\section*{A geminal power for the 1s, 2s and 2p pairs of beryllium}

\subsection*{Problem}

A model of the neutral beryllium atom places its four electrons in five real, orthonormal orbitals: $1s$, $2s$, $2p_x$, $2p_y$ and $2p_z$. Orbital $k$ holds one electron of each spin, and its pair creator is
\begin{equation}
P_k^\dagger=a_{k\uparrow}^\dagger a_{k\downarrow}^\dagger .
\end{equation}
The state is the antisymmetrised geminal power
\begin{equation}
|\Phi\rangle=\Big(\sum_k \eta_k P_k^\dagger\Big)^{n}|0\rangle ,\qquad n=2,
\label{agp}
\end{equation}
with real, dimensionless coefficients $\eta_k$. Here $n$ without an index counts pairs. Angle brackets around an operator denote $\langle\Phi|\cdot|\Phi\rangle/\langle\Phi|\Phi\rangle$. The occupation $n_k$ is the mean number of electrons in one spin orbital of $k$, so orbital $k$ holds $2n_k$ electrons.

The data are as follows.
\begin{itemize}
\item The assumed occupations are $n_{1s}=0.998$ and $n_{2s}=0.912$. The three $2p$ occupations are equal.
\item The scale is fixed by $\eta_{2s}=1$, and $\eta_{1s}$ is positive. The three $2p$ coefficients share one sign.
\item The valence pair-transfer energy is the expectation value of
\begin{equation}
W=K_{sp}\sum_{i}\big(P_{2s}^\dagger P_i+P_i^\dagger P_{2s}\big)+K_{pp}\sum_{i\neq j}P_i^\dagger P_j ,
\label{w}
\end{equation}
where $i$ and $j$ run over the $2p$ orbitals. The exchange integrals are assumed to be $K_{sp}=1.6$ eV and $K_{pp}=0.6$ eV.
\end{itemize}

(a) Derive the norm, the occupations and the transfer elements $T_{kl}=\langle P_k^\dagger P_l\rangle$ for general $n$.

(b) Show that every set of occupations with $0<n_k<1$ and $\sum_k n_k=n$ can be reached.

(c) Find the coefficients $\eta_k$ of the beryllium model.

(d) Find the transfer elements and $\langle W\rangle$ in eV, with the sign of $\eta_{2p}$ that gives the lower energy.

\subsection*{Solution}

\subsubsection*{Step 1: expand the power}

\textbf{Predict first.} When the $n$ brackets in (\ref{agp}) are multiplied out, which products survive, and how often does each appear?

Two facts decide this. Moving one pair of fermion creators past another takes an even number of sign changes, so the $P_k^\dagger$ commute. A creator applied twice gives zero, so $(P_k^\dagger)^2=0$. The surviving products therefore contain $n$ different orbitals, and each such set $S$ appears once for every ordering of its members:
\begin{equation}
|\Phi\rangle=n!\sum_{|S|=n}\ \prod_{k\in S}\eta_kP_k^\dagger|0\rangle .
\label{expand}
\end{equation}
Different sets give orthogonal states of unit length. Write $x_k=\eta_k^2$ and define the elementary symmetric polynomial
\begin{equation}
e_n=\sum_{|S|=n}\ \prod_{k\in S}x_k ,\qquad e_0=1,\quad e_{-1}=0 .
\end{equation}
The squared norm is then
\begin{equation}
\langle\Phi|\Phi\rangle=(n!)^2e_n .
\label{norm}
\end{equation}

\subsubsection*{Step 2: read off the occupations}

By (\ref{expand}) and (\ref{norm}), the set $S$ has probability $\prod_{k\in S}x_k/e_n$.

\textbf{Predict first.} Which sets contribute to $n_k$, and what is left when $x_k$ is taken out as a factor?

The sets that contain $k$ contribute. Taking out $x_k$ leaves all sets of $n-1$ orbitals chosen from the others. Let a superscript in brackets list the orbitals that are left out of a polynomial. Then
\begin{equation}
n_k=\frac{x_k\,e_{n-1}^{(k)}}{e_n} .
\label{occ}
\end{equation}
In every configuration the two spin orbitals of $k$ are both filled or both empty, so they have the same occupation. Moving one electron between two different spin orbitals breaks a pair and gives a state orthogonal to $|\Phi\rangle$. The one-particle density matrix is therefore diagonal in these spin orbitals, and each $n_k$ occurs twice.

\subsubsection*{Step 3: move a pair}

\textbf{Predict first.} The operator $P_k^\dagger P_l$ with $k\neq l$ empties $l$ and fills $k$. What must the other $n-1$ pairs do?

They must sit in orbitals other than $k$ and $l$, and they stay where they are. The initial configuration brings a factor $\eta_l$, the final one a factor $\eta_k$, and each spectator brings its $x$. Summing over the spectators gives
\begin{equation}
T_{kl}=\frac{\eta_k\eta_l\,e_{n-1}^{(kl)}}{e_n} .
\label{t1}
\end{equation}

This can be expressed through the occupations. Sort the sets in $e_{n-1}^{(k)}$ by whether they contain $l$:
\begin{equation}
e_{n-1}^{(k)}=e_{n-1}^{(kl)}+x_l\,e_{n-2}^{(kl)} .
\end{equation}
Use this in (\ref{occ}), once for $k$ and once with $k$ and $l$ exchanged.

\textbf{Predict first.} Which term cancels in $n_k-n_l$?

The term $x_kx_l\,e_{n-2}^{(kl)}$ is symmetric in $k$ and $l$, so it drops out:
\begin{equation}
n_k-n_l=(x_k-x_l)\,\frac{e_{n-1}^{(kl)}}{e_n} .
\label{diff}
\end{equation}
Inserting this in (\ref{t1}) gives
\begin{equation}
T_{kl}=\eta_k\eta_l\,\frac{n_k-n_l}{\eta_k^2-\eta_l^2}\qquad(\eta_k^2\neq\eta_l^2) .
\label{t2}
\end{equation}
For $\eta_k^2=\eta_l^2$ the quotient is $0/0$, and (\ref{t1}) supplies the value. The $2p$ orbitals will need that form. This completes part (a).

\subsubsection*{Step 4: reach any allowed occupations}

Let $\nu_k$ be target occupations with $0<\nu_k<1$ and $\sum_k\nu_k=n$, for more than $n$ orbitals. Put $x_k=\exp(y_k)$ with real $y_k$, and consider
\begin{equation}
F(y)=\ln e_n-\sum_k\nu_ky_k .
\end{equation}

\textbf{Predict first.} What is the derivative of $\ln e_n$ with respect to $y_k$?

Each set that contains $k$ is reproduced by the derivative, and every other set vanishes. The result is the occupation (\ref{occ}), so
\begin{equation}
\frac{\partial F}{\partial y_k}=n_k-\nu_k .
\label{grad}
\end{equation}
A minimum of $F$ thus has the target occupations. It remains to show that a minimum exists.

Adding one constant $s$ to all $y_k$ adds $ns$ to both terms of $F$, which leaves $F$ unchanged. We may therefore search on the slice $\sum_ky_k=0$. Let $D$ be a set of $n$ orbitals with the largest $y_k$, and let $t$ be the smallest $y_k$ in $D$. The sum $e_n$ is at least as large as its term for $D$, and $\sum_k\nu_k=n$, so
\begin{equation}
F\ \geq\ \sum_{k\in D}(1-\nu_k)(y_k-t)+\sum_{k\notin D}\nu_k(t-y_k) .
\label{bound}
\end{equation}
No term on the right is negative. Let $\delta>0$ be the smallest of all the numbers $\nu_k$ and $1-\nu_k$. The right side is then at least $\delta(y_{\max}-y_{\min})$. On the slice, $y_{\max}\geq0\geq y_{\min}$, so no $|y_k|$ exceeds $y_{\max}-y_{\min}$. Hence $F$ grows without bound as $y$ moves away from the origin of the slice. Being continuous, it has a minimum there. Since $F$ does not change along the uniform shift, all derivatives (\ref{grad}) vanish at that point, and $n_k=\nu_k$ for every $k$.

A one-particle density matrix whose eigenvalues form equal pairs $\nu_k$ under these conditions is therefore the density matrix of a geminal power: take the two eigenvectors of each pair as the spin orbitals that $P_k^\dagger$ fills. This answers part (b).

\subsubsection*{Step 5: find the beryllium coefficients}

The occupations add up to two, so each $2p$ orbital has
\begin{equation}
n_{2p}=\frac{2-n_{1s}-n_{2s}}{3}=0.0300 .
\end{equation}

\textbf{Predict first.} Do equal $2p$ occupations force equal $\eta_{2p}^2$?

They do. All occupations are positive, so all $x_k$ are positive, and so is $e_1^{(kl)}$. Equation (\ref{diff}) then gives $x_k=x_l$ whenever $n_k=n_l$. Two unknowns remain, $A=\eta_{1s}^2$ and $C=\eta_{2p}^2$. With $\eta_{2s}=1$ the ten configurations add up to
\begin{equation}
e_2=A+3AC+3C+3C^2 .
\label{e2}
\end{equation}
The four terms belong to four classes of configuration, with probabilities
\begin{equation}
p_{12}=\frac{A}{e_2},\quad p_{1p}=\frac{3AC}{e_2},\quad p_{2p}=\frac{3C}{e_2},\quad q=\frac{3C^2}{e_2} .
\end{equation}
The indices name the filled orbitals, and $q$ belongs to two filled $2p$ orbitals.

Now let $h_1=1-n_{1s}$ and $h_2=1-n_{2s}$ be the probabilities that $1s$ and $2s$ are empty. The $1s$ orbital is empty in the classes $p_{2p}$ and $q$, and the $2s$ orbital in the classes $p_{1p}$ and $q$. Together with the unit sum this gives
\begin{equation}
p_{2p}=h_1-q,\qquad p_{1p}=h_2-q,\qquad p_{12}=1-h_1-h_2+q .
\label{probs}
\end{equation}

\textbf{Predict first.} One more condition is needed for $q$. Which product of two probabilities equals a multiple of another such product, whatever $A$ and $C$ are?

Multiplying the definitions gives $p_{1p}\,p_{2p}=3\,p_{12}\,q$. With (\ref{probs}) this becomes
\begin{equation}
2q^2+Bq-h_1h_2=0,\qquad B=3-2(h_1+h_2) .
\end{equation}
The product of the roots is $-h_1h_2/2$, which is negative, so there is one positive root:
\begin{equation}
q=\frac{-B+\sqrt{B^2+8h_1h_2}}{4} .
\label{q}
\end{equation}
Here $h_1=0.002$, $h_2=0.088$ and $B=2.82$, which give
\begin{equation}
q=0.0000624,\quad p_{2p}=0.00194,\quad p_{1p}=0.0879,\quad p_{12}=0.9101 .
\end{equation}
Ratios of probabilities return the unknowns:
\begin{equation}
A=\frac{p_{1p}}{p_{2p}}=45.39,\qquad C=\frac{q}{p_{2p}}=0.03221 .
\end{equation}
The coefficients, all dimensionless, are therefore
\begin{equation}
\eta_{1s}=6.737,\qquad \eta_{2s}=1,\qquad |\eta_{2p}|=0.1795 .
\end{equation}
Equation (\ref{e2}) gives $e_2=49.87$, and by (\ref{norm}) the squared norm is $4e_2=199.5$.

Check the occupation that was not used as a separate equation. From (\ref{occ}),
\begin{equation}
n_{2p}=\frac{C(A+1+2C)}{e_2}=0.0300 ,
\end{equation}
as required. Part (c) is complete, apart from the sign of $\eta_{2p}$.

\subsubsection*{Step 6: choose the sign and find the energy}

\textbf{Predict first.} The occupations depend on $\eta_k^2$ and cannot fix the sign of $\eta_{2p}$. Which part of $W$ can?

The element $T_{2s,2p}$ is odd in $\eta_{2p}$. The element between two $2p$ orbitals contains the product of two coefficients of equal sign, so it keeps its value. The first sum in (\ref{w}) has three orbitals with two terms each, and the second has six ordered pairs. Hence
\begin{equation}
\langle W\rangle=6K_{sp}T_{2s,2p}+6K_{pp}T_{2p,2p'} .
\label{energy}
\end{equation}
Since $K_{sp}$ is positive, the lower energy needs a negative $T_{2s,2p}$. Its sign is that of $\eta_{2s}\eta_{2p}$, so $\eta_{2p}=-0.1795$.

For $2s$ and $2p$ the quotient (\ref{t2}) applies:
\begin{equation}
T_{2s,2p}=\eta_{2p}\,\frac{n_{2s}-n_{2p}}{1-C}=-0.1636 .
\end{equation}

\textbf{Predict first.} What replaces the quotient for two different $2p$ orbitals?

Equation (\ref{t1}) does. The one spectator pair sits in $1s$, in $2s$ or in the third $2p$ orbital, so
\begin{equation}
T_{2p,2p'}=\frac{C(A+1+C)}{e_2}=0.02998 .
\end{equation}
The quotient also supplies the two elements that involve $1s$. The complete list of distinct transfer elements is

\begin{center}
\begin{tabular}{lc}
Orbitals $k,l$ & $T_{kl}$ \\
\hline
$1s,\,2s$ & $0.01305$ \\
$1s,\,2p$ & $-0.02581$ \\
$2s,\,2p$ & $-0.1636$ \\
$2p,\,2p'$ & $0.02998$
\end{tabular}
\end{center}

Now insert the integrals with their units in (\ref{energy}). The $2s$--$2p$ transfers contribute
\begin{equation}
6\times 1.6\ \mathrm{eV}\times(-0.1636)=-1.570\ \mathrm{eV},
\end{equation}
and the transfers among the $2p$ orbitals contribute
\begin{equation}
6\times 0.6\ \mathrm{eV}\times 0.02998=0.1079\ \mathrm{eV} .
\end{equation}
Their sum is the result of part (d):
\begin{equation}
\langle W\rangle=-1.46\ \mathrm{eV} .
\end{equation}
With the opposite sign of $\eta_{2p}$ the same occupations would give $1.68$ eV. In this model the one-particle density matrix therefore leaves the pair-transfer energy undetermined until the relative sign of the geminal coefficients is chosen.

The occupation $n_{2s}$ is varied in the figure, which shows $\langle W\rangle$ for both signs of $\eta_{2p}$, with $n_{1s}=0.998$, $K_{sp}=1.6$ eV and $K_{pp}=0.6$ eV held fixed and the three $2p$ orbitals sharing the remaining occupation equally. Each value of $n_{2s}$ has two energies, and the gap between them narrows as $n_{2s}$ approaches 1.

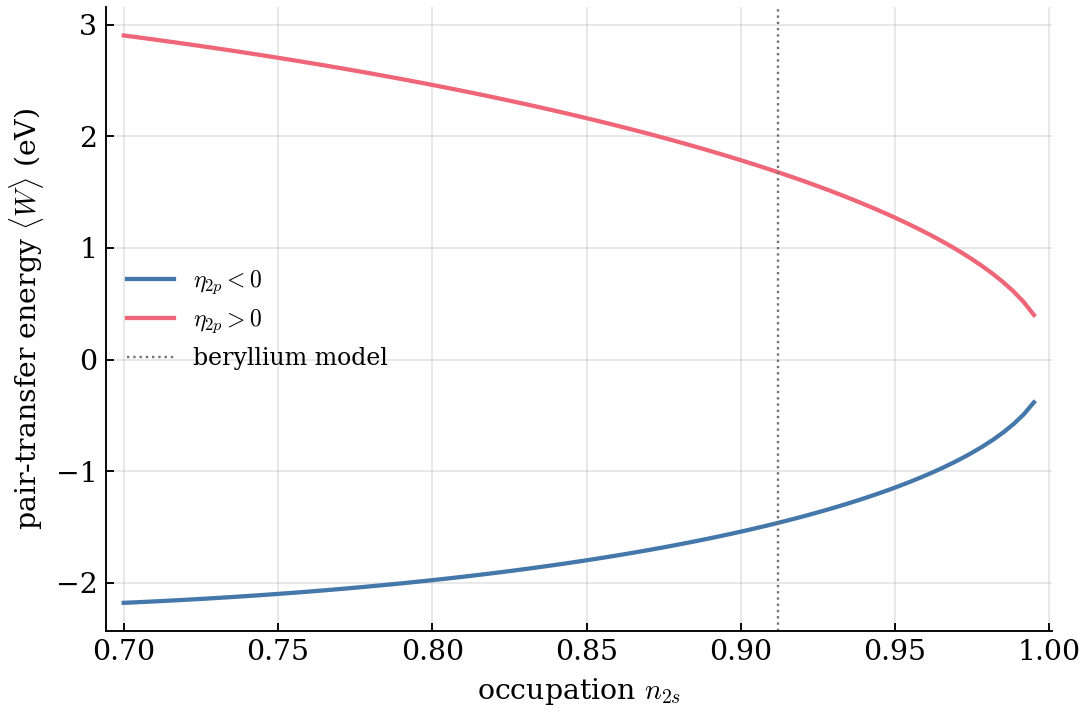

